\section*{Thermal dispersion interaction of two atoms: a worked problem}

\subsection*{Problem}

Two identical neutral atoms A and B are held a distance $R$ apart in free space, in equilibrium with blackbody radiation at $T=300$~K. As a model of a Cs--Cs pair, treat each atom as an isotropic, undamped harmonic oscillator carrying a point electric dipole. Take an assumed static polarizability volume $\alpha_0=60$~\AA$^3$ and an assumed resonance energy $\hbar\omega_0=1.4$~eV. The numbers below belong to this model, not to real caesium.

\begin{enumerate}
\item[(a)] Derive the interaction free energy $\mathcal F(R,T)$ to second order in the polarizabilities.
\item[(b)] Find its form for $R\gg\hbar c/k_BT$.
\item[(c)] Find its value at $T=0$ and the leading low-temperature correction.
\item[(d)] Evaluate $\mathcal F$ at $R=0.5$, $2$, $5$ and $20~\mu$m. Find the thermal correction at the shortest distance, and the distance at which the retarded zero-temperature law and the law of part (b) cross.
\end{enumerate}

\subsection*{Conventions}

We use SI units and the time dependence $e^{-i\omega t}$. A field $\mathbf E$ induces the dipole $\mathbf d=4\pi\varepsilon_0\alpha\mathbf E$, so $\alpha$ is a volume. At imaginary frequency $\omega=iu$ the oscillator has
\begin{equation}
\alpha(iu)=\frac{\alpha_0}{1+u^2/\omega_0^2},
\label{eq:alpha}
\end{equation}
independent of temperature. The action of an atom's own field is taken to be contained in $\alpha_0$ and $\omega_0$. The quantity $\mathcal F$ is the Helmholtz free energy of atoms plus field, minus its value at infinite separation. A prime on a sum gives the $n=0$ term the weight $1/2$.

\subsection*{Solution}

\paragraph{(a) The Matsubara sum.}
Let $\mathbf e$ be the unit vector from A to B. A dipole oscillating with wavenumber $k=\omega/c$ at one atom produces the field $\mathbf E=\mathsf G\mathbf d/4\pi\varepsilon_0$ at the other, where Maxwell's equations give
\begin{equation}
\mathsf G=\frac{e^{ikR}}{R^3}\left[(kR)^2(\mathsf 1-\mathbf e\mathbf e)+(1-ikR)(3\mathbf e\mathbf e-\mathsf 1)\right].
\end{equation}
Put $\omega=iu$ with $u\ge0$, and $x=uR/c$. The tensor is then real, with one eigenvalue along $\mathbf e$ and two equal ones across it:
\begin{equation}
G_\parallel=\frac{2(1+x)e^{-x}}{R^3},\qquad
G_\perp=-\frac{(1+x+x^2)e^{-x}}{R^3}.
\end{equation}
Hence $\operatorname{Tr}\mathsf G^2=G_\parallel^2+2G_\perp^2=2f(x)/R^6$, with
\begin{equation}
f(x)=e^{-2x}\left(3+6x+5x^2+2x^3+x^4\right).
\label{eq:f}
\end{equation}

Write the partition function as a path integral in imaginary time, with period $\hbar/k_BT$. Periodic paths have Fourier components at the Matsubara frequencies
\begin{equation}
u_n=\frac{2\pi nk_BT}{\hbar},\qquad n=0,\pm1,\pm2,\dots
\end{equation}
The field is harmonic and couples linearly to the dipoles. Integrating it out therefore gives a factor independent of $R$ and couples the dipoles through its response $\mathsf G$. Collect the Fourier components of both dipoles in a six-component vector $D_n$, with $D_{-n}=D_n^*$. Their statistical weight is
\begin{equation}
\exp\left[-\frac{1}{8\pi\varepsilon_0k_BT}\sum_{n=-\infty}^{\infty}D_n^\dagger\mathsf K_nD_n\right],\qquad
\mathsf K_n=\begin{pmatrix}\mathsf 1/\alpha_A&-\mathsf G\\-\mathsf G&\mathsf 1/\alpha_B\end{pmatrix},
\end{equation}
with all entries taken at $\omega=i|u_n|$.

The Gaussian integrals give $Z\propto\prod_n(\det\mathsf K_n)^{-1/2}$. At infinite separation $\mathsf G$ vanishes, and dividing by that value of the determinant leaves $\det(\mathsf 1-\alpha_A\alpha_B\mathsf G^2)$. We take $-k_BT$ times the logarithm of the ratio of partition functions and pair $n$ with $-n$:
\begin{equation}
\mathcal F=k_BT\sideset{}{'}\sum_{n=0}^{\infty}\ln\det\left(\mathsf 1-\alpha_A\alpha_B\mathsf G^2\right).
\end{equation}
The term $n=0$ has no partner, which is the origin of its half weight.

For $x\ge0$ we have $(1+x)e^{-x}\le1$ and $(1+x+x^2)e^{-x}\le3/e$, so no eigenvalue of $\alpha\mathsf G$ exceeds $2\alpha_0/R^3$ in magnitude. For $2\alpha_0/R^3\ll1$ we expand the logarithm to its first term, $-\alpha_A\alpha_B\operatorname{Tr}\mathsf G^2$, and obtain
\begin{equation}
\boxed{\;\mathcal F=-\frac{2k_BT}{R^6}\sideset{}{'}\sum_{n=0}^{\infty}\alpha_A(iu_n)\,\alpha_B(iu_n)\,f\!\left(\frac{u_nR}{c}\right).\;}
\label{eq:main}
\end{equation}

For our identical atoms, define the thermal length and three pure numbers,
\begin{equation}
\lambda_T=\frac{\hbar c}{k_BT},\qquad
\tau=\frac{2\pi R}{\lambda_T},\qquad
\eta=\frac{c}{\omega_0R},\qquad
\theta=\eta\tau=\frac{2\pi k_BT}{\hbar\omega_0}.
\end{equation}
Inserting Eq.~\eqref{eq:alpha} into Eq.~\eqref{eq:main} gives the working form
\begin{equation}
\mathcal F=-\frac{2k_BT\alpha_0^2}{R^6}\,S,\qquad
S=\sideset{}{'}\sum_{n=0}^{\infty}h(n\tau),\qquad
h(x)=\frac{f(x)}{(1+\eta^2x^2)^2}.
\label{eq:work}
\end{equation}

\paragraph{(b) Large distance.}
For $R\gg\lambda_T$ we have $\tau\gg1$, and each term with $n\ge1$ is suppressed by the factor $e^{-2n\tau}$. The term $n=0$ contributes $h(0)/2=3/2$ to $S$, so $\mathcal F$ tends to
\begin{equation}
\mathcal F_{\rm cl}=-\frac{3k_BT\alpha_0^2}{R^6}.
\label{eq:cl}
\end{equation}
This classical limit contains neither $\hbar$ nor $c$. Its leading relative correction comes from $n=1$ and equals $2h(\tau)/3$. Every term of $S$ is positive, so $|\mathcal F|>|\mathcal F_{\rm cl}|$ at each finite distance.

\paragraph{(c) Low temperature.}
As $T\to0$ at fixed $R$, the step $\tau$ goes to zero. The function $h$ is smooth for $x\ge0$ and vanishes at infinity together with its derivatives. The Euler--Maclaurin formula then gives the asymptotic series
\begin{equation}
S\sim\frac{J(\eta)}{\tau}-\frac{h_1\tau}{12}+\frac{h_3\tau^3}{120}-\frac{h_5\tau^5}{252}+\frac{h_7\tau^7}{240}-\dots,
\label{eq:em}
\end{equation}
where $J(\eta)=\int_0^\infty h(x)\,dx$ and $h_m$ is the coefficient of $x^m$ in the Taylor series of $h$. Since $k_BT/\tau=\hbar c/2\pi R$, the integral term yields the zero-temperature energy
\begin{equation}
U_0=-\frac{\hbar c\,\alpha_0^2}{\pi R^7}\,J(\eta).
\label{eq:U0}
\end{equation}
For $R\gg c/\omega_0$ we set $\eta=0$ and integrate Eq.~\eqref{eq:f} term by term. This gives $J(0)=\frac32+\frac32+\frac54+\frac34+\frac34=\frac{23}{4}$ and the Casimir--Polder law
\begin{equation}
U_{\rm CP}=-\frac{23\,\hbar c\,\alpha_0^2}{4\pi R^7}.
\label{eq:cp}
\end{equation}

The thermal terms of Eq.~\eqref{eq:em} come from the odd powers of $x$. Expanding Eq.~\eqref{eq:f},
\begin{equation}
f(x)=3-x^2+x^4-\frac{22}{15}x^5+\frac43x^6-\frac{92}{105}x^7+\dots
\end{equation}
The polarizabilities multiply this by the even series $1-2\eta^2x^2+\dots$, so
\begin{equation}
h_1=h_3=0,\qquad h_5=-\frac{22}{15},\qquad h_7=-\frac{92}{105}+\frac{44}{15}\eta^2 .
\end{equation}
The $T^2$ and $T^4$ terms of $\mathcal F$ therefore vanish, and the first thermal term of $S$ is $11\tau^5/1890$. Substitution into Eq.~\eqref{eq:work} gives
\begin{equation}
\mathcal F-U_0\sim\Delta\mathcal F\left[1-\frac{69}{110}\tau^2+\frac{21}{10}\theta^2+\dots\right],
\label{eq:low}
\end{equation}
with the leading correction
\begin{equation}
\boxed{\;\Delta\mathcal F=-\frac{352\pi^5}{945}\,\frac{(k_BT)^6\alpha_0^2}{(\hbar c)^5R}
=-\frac{352\pi^5}{945}\,\frac{k_BT\,\alpha_0^2}{\lambda_T^5R}.\;}
\label{eq:dF}
\end{equation}
This expansion is asymptotic for $T\to0$ at fixed $R$ and $\omega_0$. Because $h_5$ does not depend on $\eta$, the leading correction in this limit, Eq.~\eqref{eq:dF}, contains the static polarizability and is independent of $\omega_0$.

\paragraph{(d) Numbers.}
The scales of the problem are
\begin{equation}
\begin{aligned}
k_BT&=4.14 \times 10^{-21}\ \mathrm{J}, & \lambda_T&=7.63\ \mu\mathrm{m},\\
c/\omega_0&=0.141\ \mu\mathrm{m}, & \alpha_0&=6.00 \times 10^{-11}\ \mu\mathrm{m}^3,
\end{aligned}
\end{equation}
and $\theta=0.116$. At the shortest distance $2\alpha_0/R^3=9.60 \times 10^{-10}$, so the premise of Eq.~\eqref{eq:main} holds at all four distances.

Take $R=5~\mu$m first. Here $\tau=4.12$, and the terms $n=0,1,2$ give
\begin{equation}
S=\frac32+0.140+3.89 \times 10^{-4}+\dots=1.640.
\end{equation}
Equation~\eqref{eq:work} then reads
\begin{equation}
\mathcal F=-\frac{2\,(4.14 \times 10^{-21}\ \mathrm{J})\,(6.00 \times 10^{-11}\ \mu\mathrm{m}^3)^2}{(5\ \mu\mathrm{m})^6}\times 1.640
=-3.13 \times 10^{-45}\ \mathrm{J}.
\end{equation}
The lengths cancel and leave an energy. The table repeats this step at each distance, with $S$ summed to $n=60$ and $J(\eta)$ in Eq.~\eqref{eq:U0} integrated numerically.

\begin{center}
\begin{tabular}{cccccc}
\hline
$R$ ($\mu$m) & $\tau$ & $S$ & $\mathcal F$ (J) & $\mathcal F/U_0$ & $\mathcal F/\mathcal F_{\rm cl}$\\
\hline
$0.5$ & $0.412$ & $10.65$ & $-2.03 \times 10^{-38}$ & $1.000$ & $7.102$\\
$2$ & $1.65$ & $3.419$ & $-1.59 \times 10^{-42}$ & $1.005$ & $2.280$\\
$5$ & $4.12$ & $1.640$ & $-3.13 \times 10^{-45}$ & $1.179$ & $1.093$\\
$20$ & $16.5$ & $1.500$ & $-6.99 \times 10^{-49}$ & $4.296$ & $1.000$\\
\hline
\end{tabular}
\end{center}

At $R=0.5~\mu$m the leading thermal correction is
\begin{equation}
\Delta\mathcal F=-\frac{352\pi^5}{945}\,
\frac{(4.14 \times 10^{-21}\ \mathrm{J})\,(6.00 \times 10^{-11}\ \mu\mathrm{m}^3)^2}{(7.63\ \mu\mathrm{m})^5\,(0.5\ \mu\mathrm{m})}
=-1.31 \times 10^{-43}\ \mathrm{J}.
\end{equation}
The bracket in Eq.~\eqref{eq:low} equals $0.922$ and brings this to $-1.21 \times 10^{-43}$~J. Subtracting the integral from the sum directly gives $\mathcal F-U_0=-1.21 \times 10^{-43}$~J, in agreement to within one per cent. This thermal shift is a fraction $6.0 \times 10^{-6}$ of $U_0$. At the same distance $U_0/U_{\rm CP}=0.763$, so the frequency dependence of $\alpha$ changes the Casimir--Polder value far more than the temperature does.

Equating Eqs.~\eqref{eq:cl} and \eqref{eq:cp} gives the crossing distance
\begin{equation}
R_\times=\frac{23}{12\pi}\,\lambda_T=4.66\ \mu\mathrm{m},
\end{equation}
which is independent of both assumed parameters. The row $R=5~\mu$m lies near $R_\times$, and there $|\mathcal F|$ exceeds both $|U_0|$ and $|\mathcal F_{\rm cl}|$ by more than five per cent. At $R=20~\mu$m the relative correction to Eq.~\eqref{eq:cl} has fallen to $2h(\tau)/3=2.7 \times 10^{-10}$, and the free energy is $4.30$ times its zero-temperature value.

The free energy follows $U_0$ at short distances and passes smoothly over to the classical law around $R_\times$, as the figure shows with $\mathcal F$, $U_0$ and $\mathcal F_{\rm cl}$ each divided by $U_{\rm CP}$, at $T=300$~K and $\hbar\omega_0=1.4$~eV. The drop below one on the left comes from the frequency dependence of $\alpha$, while the rise on the right is thermal and approaches the line $\mathcal F_{\rm cl}/U_{\rm CP}=R/R_\times$. The Casimir--Polder law is a good approximation only in the window between these two regimes.

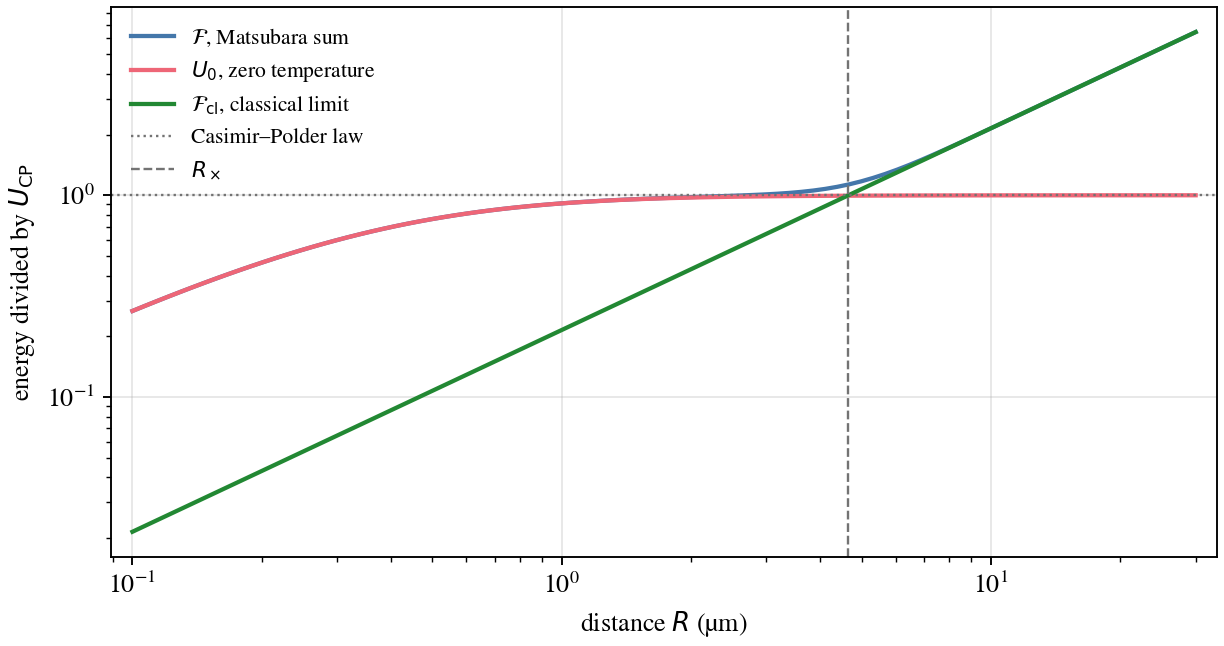

